# What does tripling the time step do to an error in a Gear-2 simulation of bit-line leakage?

I am simulating a floating bit line that slowly leaks to ground. The model is one capacitor and one linear conductance. Its assumed parameters are a capacitance $C$ = 100 fF, an initial voltage $V_{\rm i}$ = 1 V and a leakage current $I_{\rm L}$ = 100 pA at that voltage, so the time constant is $\tau=CV_{\rm i}/I_{\rm L}$ = 1 ms.

The integrator is the second-order Gear formula (backward difference formula, BDF2). It starts from a step $h_0$ = 1 ps and makes each step 3 times as long as the one before. I stop at the last step whose length does not exceed $H$ = 5000 ns.

Suppose the newer of the two starting voltages is too high by an assumed $\delta$ = 0.01 mV. The circuit would let this offset decay. What does the formula do with it? And how does the final error respond, in sign and size, if I

1. lower the growth factor to 2,
2. set it to $1+\sqrt2$,
3. raise it to 4, so that fewer steps are needed,
4. make the first step 100 times shorter,
5. make the leakage 10 times stronger,
6. keep the factor 3 but use every step length twice?

## Answer

Your run multiplies the offset by 147. With a constant step ratio $r$, the formula has a parasitic root $r^2/(1+2r)$, which exceeds 1 when $r>1+\sqrt2$. Your ratio 3 lies above that limit. I will derive the root, use it to predict the six responses, and then check the predictions against the full recurrence.

### Conventions and the formula

The circuit equation is

$$\dot V=f(V)=-V/\tau ,$$

with solution $V(t)=V_{\rm i}e^{-t/\tau}$. Let $h_n=t_n-t_{n-1}$ be the steps and $r=h_n/h_{n-1}>0$ their ratio. The two starting values belong to $t_{-1}=-h_0$ and $t_0=0$, and the steps $n=1,\dots,N$ are computed. I take each implicit equation to be solved without further error, and the sequence of steps to be prescribed.

Define the chord slope $s_n=(V_n-V_{n-1})/h_n$. The Gear formula passes a parabola through the last three points and sets its derivative at the newest point equal to $f(V_n)$:

$$s_n+\frac{h_n}{h_n+h_{n-1}}\,(s_n-s_{n-1})=f(V_n).$$

The fraction is $r/(1+r)$. Solving for $s_n$ gives

$$s_n=\frac{r}{1+2r}\,s_{n-1}+\frac{1+r}{1+2r}\,f(V_n). \tag{1}$$

The new slope is thus a weighted mean of the old slope and the slope demanded by the circuit. Multiplying by $h_n=rh_{n-1}$ turns slopes into voltage increments:

$$V_n-V_{n-1}=q\,(V_{n-1}-V_{n-2})+b\,h_nf(V_n), \tag{2}$$

$$q=\frac{r^2}{1+2r},\qquad b=\frac{1+r}{1+2r}=1-\frac qr .$$

Let $e_n$ be the difference between the run with the offset and the run without it, so that $e_{-1}=0$ and $e_0=\delta>0$. Since $f$ is linear, subtracting the two runs gives

$$e_n-e_{n-1}=q\,(e_{n-1}-e_{n-2})-b\,z_ne_n,\qquad z_n=\frac{h_n}{\tau}. \tag{3}$$

All errors are proportional to $\delta$ and change sign with it.

### The parasitic root and the limit on the ratio

The formula is called zero-stable if, for $f=0$, the effect of any starting error stays bounded by a constant multiple of that error, however many steps are taken. Put $z_n=0$ in (3), keep $r$ constant and try $e_n\propto\zeta^n$:

$$\zeta^2-(1+q)\zeta+q=(\zeta-1)(\zeta-q)=0 .$$

The root 1 represents a constant voltage, which solves $\dot V=0$. The root $q$ has no counterpart in the differential equation and is the parasitic root.

The increments $d_n=e_n-e_{n-1}$ obey $d_n=q\,d_{n-1}$. Summing them gives $e_n=e_{-1}+(e_0-e_{-1})A_n$, which for your starting values is

$$e_N=\delta A_N,\qquad A_N=\sum_{k=0}^{N}q^k=\frac{q^{N+1}-1}{q-1}. \tag{4}$$

For $q<1$ the amplification $A_N$ stays below $1/(1-q)$. For $q=1$ the root is double and the sum is $A_N=N+1$, which is unbounded. For $q>1$ it grows geometrically.

The condition $q<1$ reads $r^2-2r-1<0$, and the positive zero of this quadratic is $1+\sqrt2$. Hence **with a constant step ratio the formula is zero-stable if and only if**

$$r<r_{\rm c}=1+\sqrt2 , \tag{5}$$

where $r_{\rm c}$ is about 2.41.

Equation (1) shows the mechanism. Each step multiplies an error in the slope by $r/(1+2r)$, which is less than $1/2$ for every positive $r$. But the reduced slope then acts over a step that is $r$ times longer. At $r=3$ the slope error shrinks by $3/7$ per step, while the voltage increment it produces grows by $q=9/7$. The error in the charging current $Cs_n$ therefore dies away during the very steps in which the voltage error builds up.

### Growth over a given range of step lengths

A larger ratio gives a larger root but needs fewer steps to reach $H$, since $N$ is the integer part of $\ln(H/h_0)/\ln r$. To weigh the two effects, use $h_N/h_0=r^N$ and write, for $r>1$,

$$q^N=\left(\frac{h_N}{h_0}\right)^{p},\qquad p=\frac{\ln q}{\ln r}=1-\frac{\ln(2+1/r)}{\ln r}.$$

As $r$ rises, the numerator of the last fraction falls and its denominator rises. So $p$ increases with $r$, passes through zero at $r_{\rm c}$ and remains below 1.

The step ratio $r$ is varied in the plot, which shows the amplification (4) at fixed $H$ = 5000 ns for $h_0$ = 1 ps and for a first step 100 times shorter; the points solve (3) with the leakage included, for the original $h_0$. Well below $r_{\rm c}$ the two curves coincide at $1/(1-q)$, while above it they climb steeply and the shorter first step gives the larger amplification. The teeth appear where one step fewer fits under $H$.

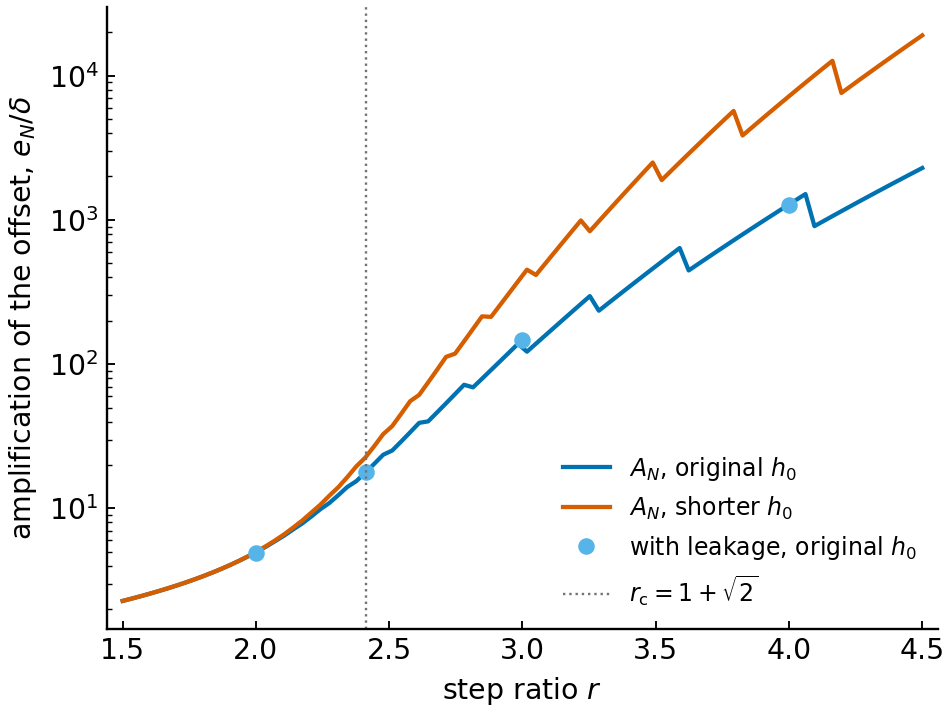

For $q>1$, dropping the $-1$ in the numerator of (4) and replacing $h_N$ by $H$ gives an estimate that needs no counting of steps:

$$\tilde A=\frac{q}{q-1}\left(\frac{H}{h_0}\right)^{p}. \tag{6}$$

Your run has $p$ = 0.229 and $\tilde A$ = 153. The sum (4), with $N$ = 14, gives $A_N$ = 148.

### What the leakage does to the error

The last term of (3) adds $-bz_ke_k$ to the increment at step $k$. Each such addition propagates in the same way as the original offset, so

$$e_n=\delta A_n-b\sum_{k=1}^{n}z_k\,e_k\,A_{n-k}. \tag{7}$$

Because $A_j$ is a partial geometric sum, multiplying two geometric series gives

$$\sum_{j=0}^{\infty}A_jx^j=\frac1{(1-x)(1-qx)},\qquad |x|<1,\quad |qx|<1 .$$

Take $r>1$ and $x=1/r$, and use $z_k=z_nr^{k-n}$ and $b=1-q/r$. Then

$$b\sum_{k=1}^n z_kA_{n-k}<\theta_n,\qquad \theta_n=\frac{r}{r-1}\,\frac{h_n}{\tau}.$$

Suppose $\theta_N<1$, and suppose $0<e_k\le\delta A_k$ for all $k<n$. Move the term $k=n$ of (7) to the left and use $A_k\le A_n$. This gives $(1+bz_n)e_n>\delta A_n(1-\theta_n)>0$. Every term of the sum in (7) is then positive, so $e_n<\delta A_n$, which completes the induction. Inserting these upper bounds in (7) yields

$$1-\theta_N<\frac{e_N}{\delta A_N}<1. \tag{8}$$

In your run $\theta_N$ = 0.717 %, so the leakage removes less than that fraction of the error.

To first order in $h_N/\tau$, the fraction removed follows from putting $e_k=\delta A_k$ in the sum of (7). For $q>1$ and large $N$, the ratio $A_{N-j}/A_N$ tends to $q^{-j}$, and the series with $x=1/(rq)$ gives

$$\frac{e_N}{\delta A_N}\approx1-\varepsilon,\qquad \varepsilon=\frac{b}{\left(1-\frac1{rq}\right)\left(1-\frac1r\right)}\,\frac{h_N}{\tau}. \tag{9}$$

At $r=3$ the coefficient of $h_N/\tau$ is 1.16.

### The predictions

Each "factor" below is the new final error divided by that of your original run. Except in change 5, I use the leak-free amplification and take $\tilde A$ for the original run.

**1. Ratio 2: the error falls and saturates.** The root is $q=4/5$, so the amplification approaches $1/(1-q)=5$. The predicted factor is $5/\tilde A$ = 0.0326. The bound 5 holds however short the first step is.

**2. Ratio $1+\sqrt2$: the error falls but has no bound.** Every step adds one more $\delta$. The amplification is about $1+\ln(H/h_0)/\ln r_{\rm c}$ = 18.5, for a factor of 0.121. It grows logarithmically with the range of step lengths.

**3. Ratio 4: the error rises.** The root becomes $16/9$ and the exponent becomes $p$ = 0.415. The saving in steps does not make up for the larger root: (6) gives an amplification of 1378, for a factor of 8.99.

**4. Shorter first step: the sign depends on what is held fixed.** At fixed $\delta$, a shorter first step inserts more triplings before $H$ is reached. By (6) the error scales as $h_0^{-p}$, so it rises by a factor of 2.87.

If instead the offset comes from a fixed current error $\Delta I$ acting during the first step, then $\delta=\Delta I\,h_0/C$ shrinks with that step. The final error now scales as $h_0^{1-p}$. Since $p<1$ it falls, and the factor is 0.0287.

**5. Stronger leakage: the error falls slightly.** The root $q$ contains no circuit parameter, so the change acts through the damping in (9). The fraction $\varepsilon$ goes from 0.553 % to $\varepsilon'$ = 5.53 %. The predicted factor is $(1-\varepsilon')/(1-\varepsilon)$ = 0.950.

**6. Each step length used twice: the error falls and saturates.** The derivation of (2) involves two adjacent steps, so it holds with the local ratio at each step. The ratios now alternate between 3 and 1, and the increments are multiplied alternately by $9/7$ and $1/3$. One pair of steps multiplies them by $3/7$. After $m$ pairs, without leakage,

$$A_{2m}=\left(1+\frac97\right)\sum_{j=0}^{m-1}\left(\frac37\right)^j+\left(\frac37\right)^m=4-3\left(\frac37\right)^m. \tag{10}$$

The predicted factor is $4/\tilde A$ = 0.0261. So a sequence may contain ratios above $r_{\rm c}$ and still keep errors bounded: condition (5) concerns a ratio that is sustained.

### The calculation

In the table, $A_N$ comes from (4), or from (10) in the last row. The error $e_N$ comes from solving the full recurrence (3), leakage included. The droop is the fall of the circuit's own voltage, $V_{\rm i}(1-e^{-t_N/\tau})$, at the end $t_N=h_1+\dots+h_N$ of each run.

| Run | $N$ | $A_N$ | $e_N$ (mV) | Predicted factor | Calculated factor | Droop (mV) |
|---|---|---|---|---|---|---|
| Original, $r=3$ | 14 | 148 | 1.47 | 1 | 1 | 7.15 |
| 1. $r=2$ | 22 | 4.97 | 0.0493 | 0.0326 | 0.0334 | 8.35 |
| 2. $r=1+\sqrt2$ | 17 | 18 | 0.179 | 0.121 | 0.121 | 5.47 |
| 3. $r=4$ | 11 | 1280 | 12.8 | 8.99 | 8.65 | 5.58 |
| 4. Shorter $h_0$, fixed $\delta$ | 18 | 411 | 4.09 | 2.87 | 2.78 | 5.79 |
| 4. Shorter $h_0$, fixed $\Delta I$ | 18 | 411 | 0.0409 | 0.0287 | 0.0278 | 5.79 |
| 5. Stronger leakage | 14 | 148 | 1.40 | 0.950 | 0.952 | 69.2 |
| 6. Ratios 3, 1, 3, 1, … | 28 | 4.00 | 0.0394 | 0.0261 | 0.0267 | 14.2 |

Every predicted direction is confirmed, and the largest relative deviation of a predicted factor from the calculated one is 3.9 %.

The offset dominates the total error of your run. Started from the values of $V(t)$ with no offset, the same steps reproduce $V(t_N)$ to 1.5 × 10⁻⁵ mV. With the offset, the error is 1.47 mV and hides 20.6 % of the droop you are trying to compute. At ratio 4 the error exceeds the droop: the simulated line ends 7.18 mV above $V_{\rm i}$, although the circuit can do nothing but discharge.

Ending the growth does not undo what has accumulated. If you continue with constant steps $h_N$, the leak-free increments shrink by $1/3$ per step but keep their sign. They add a further $d_N/2=\delta q^N/2$ = 0.169 mV.

Of the six changes, the two that bound the amplification independently of $h_0$ are the ratio 2 and the alternating sequence. They take 22 and 28 steps in place of 14, and they hold the final error below $5\delta$ and $4\delta$, respectively.